# Solvation force between two walls: contact formula and asymptotic decay

A liquid that fills the gap between two flat walls, such as the sidewalls of a trench, presses on each wall from the inside. A reservoir of the same liquid presses on the outside with the bulk pressure. The **solvation force** is the difference between the two pressures. We first express it through the density of the liquid at the wall. We then show that its decay with the width of the gap is set by a complex wavenumber that belongs to the bulk liquid.

## 1. Premises and conventions

**Premise 1: the fluid.** The fluid is classical and has one component. It is in equilibrium with a reservoir at temperature $T$ and chemical potential $\mu$, whose number density is $\rho_b$ and whose pressure is $p$. We write $\beta=1/k_BT$.

**Premise 2: the walls.** Two identical, parallel hard walls of area $A$ confine the particle centres to $0<z<L$. They exert no other force and leave the interaction between particles unchanged. The area is large and the lateral boundaries are periodic. The density $\rho(z;L)$ is uniform along the walls and symmetric about the midplane:

$$\rho(z;L)=\rho(L-z;L).$$

Thus $L$ is the width open to the centres. For spheres of diameter $\sigma$, the distance between the wall surfaces is $L+\sigma$.

**Premise 3: the wide gap.** As $L\to\infty$, the gap fills with the phase that is in the reservoir, so its grand potential $\Omega$ obeys $\Omega/(AL)\to-p$. At fixed $z$, including the contact point $z=0^+$, the density tends to the profile at a single wall, $\rho_1(z)\equiv\rho(z;\infty)$. This profile approaches $\rho_b$ at least exponentially with distance from the wall.

These three premises give the contact formula. Two more, stated in Section 4, are needed for the decay law.

To define the force, move one wall outward by $dL$ at fixed $T$, $\mu$ and $A$. The grand potential of the gap changes by $d\Omega$. The reservoir loses the volume $A\,dL$, which raises its grand potential by $pA\,dL$. The sum is the reversible work done on the system, and we write it as $-f_sA\,dL$. Hence

$$f_s(L)=-\frac1A\left(\frac{\partial\Omega}{\partial L}\right)_{T,\mu,A}-p. \tag{1}$$

The quantity $f_s$ is a force per unit area. A positive value pushes the walls apart, and a negative value pulls them together.

## 2. The pressure on a hard wall

The grand potential is $\Omega=-k_BT\ln\Xi$, with the grand partition function

$$\Xi=\sum_{N=0}^\infty\frac{\zeta^N}{N!}\int_{\rm gap}d^3r_1\cdots d^3r_N\;e^{-\beta U_N}.$$

Here $U_N$ is the interaction energy of $N$ particles, $\zeta=e^{\beta\mu}/\Lambda^3$ is the activity, and $\Lambda$ is the thermal wavelength. The density at a point follows by fixing one particle there. Any of the $N$ particles can be the fixed one, so

$$\rho(\mathbf r)=\frac1\Xi\sum_{N=1}^\infty\frac{\zeta^N}{(N-1)!}\int_{\rm gap}d^3r_2\cdots d^3r_N\;e^{-\beta U_N}\Big|_{\mathbf r_1=\mathbf r}. \tag{2}$$

By Premise 2, the integrand of $\Xi$ does not contain $L$. The width enters through the upper limits of the $N$ integrals over $z_1,\dots,z_N$. Differentiating with respect to an upper limit places that particle at the wall. The particles are identical, so the $N$ terms are equal:

$$\frac{\partial\Xi}{\partial L}=\sum_{N=1}^\infty\frac{\zeta^N}{(N-1)!}\int_A dx_1\,dy_1\int_{\rm gap}d^3r_2\cdots d^3r_N\;e^{-\beta U_N}\Big|_{z_1=L}.$$

Comparison with Eq. (2) shows that the right side is $\Xi A\,\rho(L^-;L)$. By symmetry, the density at the right wall equals that at the left wall. Dividing by $\beta\Xi A$ gives

$$-\frac1A\frac{\partial\Omega}{\partial L}=k_BT\,\rho(0^+;L). \tag{3}$$

The pressure on a hard wall is therefore $k_BT$ times the contact density. The interactions between particles act on the wall by changing that density.

## 3. The contact formula

Integrate Eq. (3) from a fixed width $L_0$ to $L$, and divide by $L$:

$$-\frac{\Omega(L)-\Omega(L_0)}{AL}=\frac{k_BT}{L}\int_{L_0}^{L}\rho(0^+;L')\,dL'.$$

Now let $L\to\infty$ and use Premise 3. The left side tends to $p$. The integrand on the right tends to $\rho(0^+;\infty)$, and so does its average over the growing interval. Thus

$$p=k_BT\,\rho(0^+;\infty). \tag{4}$$

Inserting Eqs. (3) and (4) into Eq. (1) gives the **contact formula**:

$$\boxed{f_s(L)=k_BT\left[\rho(0^+;L)-\rho(0^+;\infty)\right]} \tag{5}$$

The force is repulsive when the second wall raises the contact density at the first, and attractive when it lowers it. To find the decay of the force, we must find how this change in density is passed across the gap.

## 4. The equation for the density profile

We use the variational principle of classical density functional theory: the equilibrium density minimises

$$\Omega[\rho]=k_BT\int d^3r\,\rho\left[\ln(\rho\Lambda^3)-1\right]+F_{\rm ex}[\rho]-\mu\int d^3r\,\rho,$$

with $\rho=0$ outside the gap. The first term is the free energy of an ideal gas. The excess free energy $F_{\rm ex}$ contains the interactions and does not depend on the walls. Its derivatives define the direct correlation functions:

$$c^{(1)}(\mathbf r)=-\beta\frac{\delta F_{\rm ex}}{\delta\rho(\mathbf r)},\qquad c^{(2)}(\mathbf r,\mathbf r')=\frac{\delta c^{(1)}(\mathbf r)}{\delta\rho(\mathbf r')}.$$

Setting the variation of $\Omega[\rho]$ to zero gives $\ln(\rho\Lambda^3)=\beta\mu+c^{(1)}$. Subtracting the same equation for the reservoir, where $c^{(1)}=c^{(1)}_b$, leaves

$$\ln\frac{\rho(z)}{\rho_b}=c^{(1)}(z;[\rho])-c^{(1)}_b,\qquad 0<z<L. \tag{6}$$

**Premise 4: short range.** The functional $F_{\rm ex}$ is smooth and is unchanged by translations and rotations. The value of $c^{(1)}$ at a point is determined by the density within a finite distance $R$ of that point, and $c^{(2)}$ is bounded.

For planar profiles we integrate over the lateral coordinates and define

$$C(z,z')=\int dx'\,dy'\;c^{(2)}(\mathbf r,\mathbf r').$$

This kernel is symmetric, because it comes from a second derivative, and it vanishes for $|z-z'|>R$. In the bulk, $c^{(2)}$ is a function $c(r)$ of the distance between the two points, and $C$ becomes $\bar c(z-z')$, with

$$\bar c(s)=2\pi\int_{|s|}^{R}r\,c(r)\,dr.$$

Our Fourier transforms carry the factor $e^{-i\mathbf k\cdot\mathbf r}$. Choosing $\mathbf k$ along $z$ shows that the three-dimensional transform of $c$ equals the one-dimensional transform of $\bar c$:

$$\hat c(k)=\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}c(r)=2\int_0^R\bar c(s)\cos ks\,ds. \tag{7}$$

The function that controls the decay is

$$D(k)=1-\rho_b\,\hat c(k). \tag{8}$$

Since the range of integration in Eq. (7) is finite, $D$ is analytic for all complex $k$. It is even, and it is real on the real axis. If $q$ is a zero, then $-q$, $q^*$ and $-q^*$ are zeros too, where the star denotes complex conjugation.

**Premise 5: the leading zero.** The function $D$ has no real zeros. In the upper half plane, the zeros nearest the real axis are simple. They are either one pair, $q$ and $-q^*$, with

$$q=a_1+ia_0,\qquad a_0>0,\quad a_1>0,$$

or a single imaginary zero $q=ia_0$.

## 5. Decay of correlations in the bulk

Let $g(r)$ be the radial distribution function of the bulk fluid, and let $h=g-1$. The Ornstein–Zernike equation reads $\hat h=\hat c+\rho_b\hat c\,\hat h$. It gives $\hat h=\hat c/D$, and hence $\hat h-\hat c=\rho_b\hat c^{\,2}/D$. For $r>R$ we have $c(r)=0$, so inverting this transform gives

$$r\,h(r)=\frac{1}{4\pi^2 i}\int_{-\infty}^{\infty}dk\;k\,e^{ikr}\,\frac{\rho_b\,\hat c(k)^2}{D(k)}.$$

Shift the path upward to a horizontal line that lies above the leading zeros and below all others. The ends contribute nothing, because $k\hat c^{\,2}\to0$ and $D\to1$ there. The integral along the new line decays faster than $e^{-a_0r}$.

Each zero that is crossed contributes $2\pi i$ times its residue. At a zero, $\hat c=1/\rho_b$, so the contribution of $q$ is $q\,e^{iqr}/[2\pi\rho_bD'(q)]$. A prime on a function denotes its derivative. The zero $-q^*$ contributes the complex conjugate, and the pair gives

$$r\,h(r)\simeq\frac{1}{\pi\rho_b}\,\mathrm{Re}\left[\frac{q\,e^{iqr}}{D'(q)}\right]. \tag{9}$$

Here and below, $\simeq$ denotes the leading term at large distance. Since $e^{iqr}=e^{-a_0r}e^{ia_1r}$, Eq. (9) is a damped oscillation with decay length $1/a_0$ and period $2\pi/a_1$. A single imaginary zero gives half of the expression in Eq. (9), which is then a plain exponential.

## 6. Decay of the profile at one wall

Define $u(z)=\rho_1(z)-\rho_b$ for $z>0$, and set $u=0$ for $z<0$. Define a source $\psi$ by

$$u(z)-\rho_b\int dz'\,\bar c(z-z')\,u(z')=\psi(z). \tag{10}$$

For $z>R$ the wall is out of range. Expanding Eq. (6) about $\rho_b$ there gives $u/\rho_b$ on the left and the convolution of $\bar c$ with $u$ on the right, plus terms of second order in $u$. The source is therefore of second order in $u$ for $z>R$. It is bounded near the wall and vanishes for $z<-R$.

The Fourier transform of Eq. (10) is $\hat u=\hat\psi/D$. If $u$ decays as $e^{-az}$, then $\psi$ decays as $e^{-2az}$. The transform $\hat u$ is then analytic for $\mathrm{Im}\,k<a$, while $\hat\psi$ is analytic up to $\mathrm{Im}\,k=2a$. The lowest singularity of $\hat u$ must therefore come from a zero of $D$.

Shifting the path in the inverse transform, as in Section 5, gives for a pair of zeros

$$u(z)\simeq Be^{iqz}+B^*e^{-iq^*z}=\rho_b\,b\,e^{-a_0z}\cos(a_1z+\theta). \tag{11}$$

The amplitude is $B=i\hat\psi(q)/D'(q)$, and we have written $B=\tfrac12\rho_b\,b\,e^{i\theta}$ with $b$ real and positive. For an imaginary zero, $u\simeq Be^{-a_0z}$ with $B$ real. We take $B\neq0$. The nonlinear layer next to the wall thus sets the amplitude and phase, while the bulk function $D$ sets the decay length and the period.

## 7. From the midplane to the contact density

Let

$$w(z)=\rho(z;L)-\rho_1(z)$$

be the change that the second wall causes. By Eq. (5), $\beta f_s=w(0^+)$. We take $L\gg R$, write $m=L/2$, and work to first order in $w$ on the left of the midplane and within a distance $R$ beyond it. The kernel $C$ in this section is evaluated for the profile $\rho_1$.

**Step 1: the equation for the change.** Subtract Eq. (6) for one wall from Eq. (6) for two walls. To first order in $w$,

$$\frac{w(z)}{\rho_1(z)}=\int_0^\infty dz'\,C(z,z')\,w(z'),\qquad 0<z<m. \tag{12}$$

**Step 2: the equation for the slope.** Differentiate Eq. (6) for one wall with respect to $z$. By translation invariance, shifting the profile shifts $c^{(1)}$ by the same amount, so $dc^{(1)}/dz$ is the integral of $C$ times the slope of the profile. That slope includes a delta function, because the density jumps from zero to $\rho_1(0^+)$ at the wall. Hence

$$\frac{\rho_1'(z)}{\rho_1(z)}=\int_0^\infty dz'\,C(z,z')\,\rho_1'(z')+\rho_1(0^+)\,C(z,0). \tag{13}$$

In this equation $\rho_1'$ is the slope on the fluid side, and the last term is the contribution of the jump.

**Step 3: combine the two.** Multiply Eq. (12) by $\rho_1'(z)$ and Eq. (13) by $w(z)$. The left sides are then equal. Equate the right sides and integrate over $0<z<m$:

$$\rho_1(0^+)\int_0^m dz\,C(z,0)\,w(z)=\int_0^m dz\int_0^\infty dz'\,C(z,z')\left[\rho_1'(z)w(z')-w(z)\rho_1'(z')\right].$$

Because $C$ is symmetric and $m>R$, the left side equals $w(0^+)$, by Eq. (12) at $z=0^+$. On the right, the bracket changes sign when $z$ and $z'$ are exchanged, while $C$ does not. The square in which both variables lie below $m$ therefore contributes zero. What remains is

$$\beta f_s=\int_0^m dz\int_m^\infty dz'\,C(z,z')\left[\rho_1'(z)w(z')-w(z)\rho_1'(z')\right]. \tag{14}$$

The two points lie on opposite sides of the midplane and are at most $R$ apart. Equation (14) thus gives the change in contact density in terms of the profile near the middle of the gap.

## 8. The asymptotic force

Near the midplane of a wide gap, the density is close to $\rho_b$, and its deviation obeys Eq. (10) without the source, to first order. The deviation consists of the modes that decay away from the left wall and, by symmetry, their mirror images. By Premise 3, their amplitudes tend to the single-wall values. To leading order, therefore,

$$\rho(z;L)-\rho_b\simeq u(z)+u(L-z),\qquad w(z)\simeq u(L-z).$$

Both $\rho_1'=u'$ and $w$ are of order $e^{-a_0L/2}$ here, so their product is of order $e^{-a_0L}$. The difference between $C$ and $\bar c$ carries a further factor $e^{-a_0L/2}$. For the leading term we may thus replace $C$ by $\bar c$.

Write Eq. (11) as $u=\sum_jB_je^{iq_jz}$, where $(q_1,B_1)=(q,B)$ and $(q_2,B_2)=(-q^*,B^*)$. Insert this into Eq. (14) and put $s=z'-z$. At fixed $s$, the variable $z$ runs from $m-s$ to $m$, so

$$\beta f_s\simeq\sum_{j,l}iq_j\,B_jB_l\,e^{iq_lL}\,J_{jl},$$

$$J_{jl}=\int_0^R ds\,\bar c(s)\left(e^{-iq_ls}-e^{iq_js}\right)\int_{m-s}^{m}dz\,e^{i(q_j-q_l)z}.$$

**Terms with different zeros.** For $j\ne l$, put $\Delta=q_j-q_l$. The inner integral is $e^{i\Delta m}(1-e^{-i\Delta s})/(i\Delta)$. Multiplying out gives

$$\left(e^{-iq_ls}-e^{iq_js}\right)\left(1-e^{-i\Delta s}\right)=2\cos q_ls-2\cos q_js.$$

By Eq. (7),

$$J_{jl}=\frac{e^{i\Delta m}}{i\Delta}\left[\hat c(q_l)-\hat c(q_j)\right]=0,$$

because $\hat c$ equals $1/\rho_b$ at both zeros.

**Terms with the same zero.** For $j=l$, the inner integral is $s$ and the bracket is $-2i\sin q_js$. Comparison with the derivative of Eq. (7) gives

$$J_{jj}=-2i\int_0^R s\,\bar c(s)\sin q_js\,ds=i\,\hat c'(q_j)=-\frac{i}{\rho_b}D'(q_j).$$

The position $m$ has dropped out, and the force is

$$f_s\simeq\frac{k_BT}{\rho_b}\sum_jq_jD'(q_j)\,B_j^2\,e^{iq_jL}. \tag{15}$$

**Oscillatory decay.** For a pair of zeros, the two terms of Eq. (15) are complex conjugates. With $B=\tfrac12\rho_b\,b\,e^{i\theta}$ they add to

$$\boxed{f_s(L)\simeq\tfrac12K\,b^2\rho_bk_BT\;e^{-a_0L}\cos(a_1L+\phi)} \tag{16}$$

where $K=|qD'(q)|$ and $\phi=2\theta+\arg[qD'(q)]$. This force alternates between repulsion and attraction, changing sign at intervals of $\pi/a_1$. Each maximum is $e^{-2\pi a_0/a_1}$ times the one before it.

**Monotonic decay.** For an imaginary zero, Eq. (15) has a single term. Define the real function $d(a)=D(ia)$, so that $qD'(q)=a_0d'(a_0)$. Then

$$\boxed{f_s(L)\simeq\frac{k_BT}{\rho_b}\,a_0\,d'(a_0)\,B^2\,e^{-a_0L}} \tag{17}$$

The sign follows from Premise 5. On the real axis, $D$ has no zero and tends to 1 at large $k$, so $d(0)=D(0)>0$. The first zero of $d$ is simple, so $d'(a_0)<0$. A monotonic tail between identical walls is therefore attractive.

Equations (16) and (17) hold at large $L$ under Premises 1 to 5, with $B\ne0$. Comparison with Eqs. (9) and (11) shows that the force, the profile at one wall and the bulk function $r\,h(r)$ share the same $a_0$ and $a_1$. All three are governed by the zero of $1-\rho_b\hat c(k)$ nearest the real axis.

## 9. Numerical illustration: Percus–Yevick hard spheres

As a model of a liquid between two trench sidewalls, take hard spheres of diameter $\sigma$ at packing fraction $\eta=\pi\rho_b\sigma^3/6$. We assume a functional that obeys Premise 4 and whose bulk kernel is the Percus–Yevick solution. With $x=r/\sigma$, that solution vanishes for $x>1$, and for $x<1$ it is

$$c=-\lambda_1+6\eta\lambda_2x-\tfrac12\eta\lambda_1x^3,\qquad\lambda_1=\frac{(1+2\eta)^2}{(1-\eta)^4},\quad\lambda_2=\frac{(1+\eta/2)^2}{(1-\eta)^4}.$$

After the angular integration, Eq. (8) becomes

$$D(k)=1-24\eta\int_0^1x^2\,c\;\frac{\sin k\sigma x}{k\sigma x}\,dx.$$

With $t=ik\sigma$, integration by parts gives a result that factorises (the Baxter factorisation):

$$D=Q(t)\,Q(-t),\qquad Q(t)=\frac{\Phi(t)}{(1-\eta)^2t^3},\qquad\Phi(t)=S(t)+M(t)\,e^{-t},$$

$$S(t)=(1-\eta)^2t^3+6\eta(1-\eta)t^2+18\eta^2t-12\eta(1+2\eta),$$

$$M(t)=12\eta\left[(1+\eta/2)\,t+1+2\eta\right].$$

Near the origin, $\Phi$ starts as $(1+2\eta)t^3$, so $Q(0)$ is finite and nonzero. The zero $q$ corresponds to $t_0=(-a_0+ia_1)\sigma$, which we find by solving $\Phi(t_0)=0$ numerically. Since $k\,d/dk=t\,d/dt$, the coefficient in Eq. (16) is

$$K=\left|t_0\,Q'(t_0)\,Q(-t_0)\right|=\frac{\left|\Phi'(t_0)\,\Phi(-t_0)\right|}{(1-\eta)^4\,|t_0|^5}.$$

| $\eta$ | $a_0\sigma$ | $a_1\sigma$ | Decay length in units of $\sigma$ | Period in units of $\sigma$ | Ratio of successive maxima | $K$ |
|---|---|---|---|---|---|---|
| 0.2 | 2.11 | 5.61 | 0.474 | 1.12 | 0.0942 | 5.69 |
| 0.3 | 1.44 | 6.06 | 0.696 | 1.04 | 0.225 | 6.47 |
| 0.4 | 0.936 | 6.50 | 1.07 | 0.967 | 0.405 | 7.31 |
| 0.45 | 0.730 | 6.72 | 1.37 | 0.935 | 0.506 | 7.69 |

To confirm that these are the leading zeros, consider the half plane $\mathrm{Re}\,t\ge-a_0\sigma-\tfrac12$ and a bound $t_{\max}$ = 20. For $|t|\ge t_{\max}$ in this half plane, the triangle inequality gives $|S|>|Me^{-t}|$, so $\Phi$ has no zero there. Now take the rectangle cut from the half plane by $\mathrm{Re}\,t\le t_{\max}$ and $|\mathrm{Im}\,t|\le t_{\max}$. The argument principle, evaluated numerically around it, counts five zeros for each row of the table.

Three of these zeros lie at the origin, and the other two are $t_0$ and $t_0^*$. It follows that $Q(t)$ has no other zero in the half plane, and that $Q(-t)$ has none with $\mathrm{Re}\,t\le0$. Premise 5 is thus satisfied with a complex pair, and the force takes the oscillatory form of Eq. (16).

From row to row, the decay length grows and the period shrinks. Between the first and last rows, the decay length increases by a factor of 2.89, while the period stays within one eighth of a diameter of $\sigma$.

To attach units, take $T$ = 300 K and an assumed diameter $\sigma$ = 0.5 nm. The relative amplitude $b$ depends on the layer next to the wall, and we give it the assumed value $b$ = 1. The following results belong to this model. We evaluate the envelope $\tfrac12Kb^2\rho_bk_BT\,e^{-a_0L}$ of Eq. (16) at $L$ = 2.5 nm, where the wall surfaces are 3 nm apart.

- At $\eta$ = 0.2, the decay length is 0.237 nm and the period is 0.560 nm. The envelope is 0.95 kPa, and it falls tenfold for each additional 0.546 nm of width.
- At $\eta$ = 0.45, the decay length is 0.685 nm and the period is 0.467 nm. The envelope is 2.9 MPa, and it falls tenfold for each additional 1.58 nm of width.

The two envelopes scale as $b^2$, whereas the lengths are independent of $b$. At this width and with equal $b$, the envelope in the denser liquid is more than a thousand times larger, and most of that ratio comes from the factor $e^{-a_0L}$.

How much farther does the force reach in a denser liquid? The plot shows the envelope of Eq. (16) against $L$ for the four packing fractions of the table, at $T$ = 300 K and with the assumed values $\sigma$ = 0.5 nm and $b$ = 1. On the logarithmic axis each envelope is a straight line whose slope is proportional to $-a_0$, so the denser liquids fall more slowly and the lines spread apart as the gap widens.

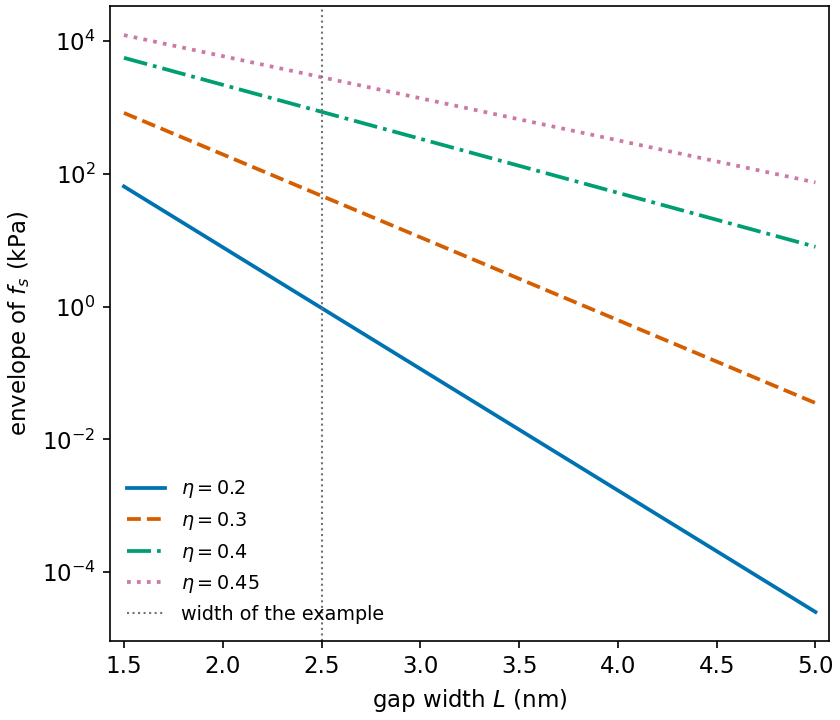

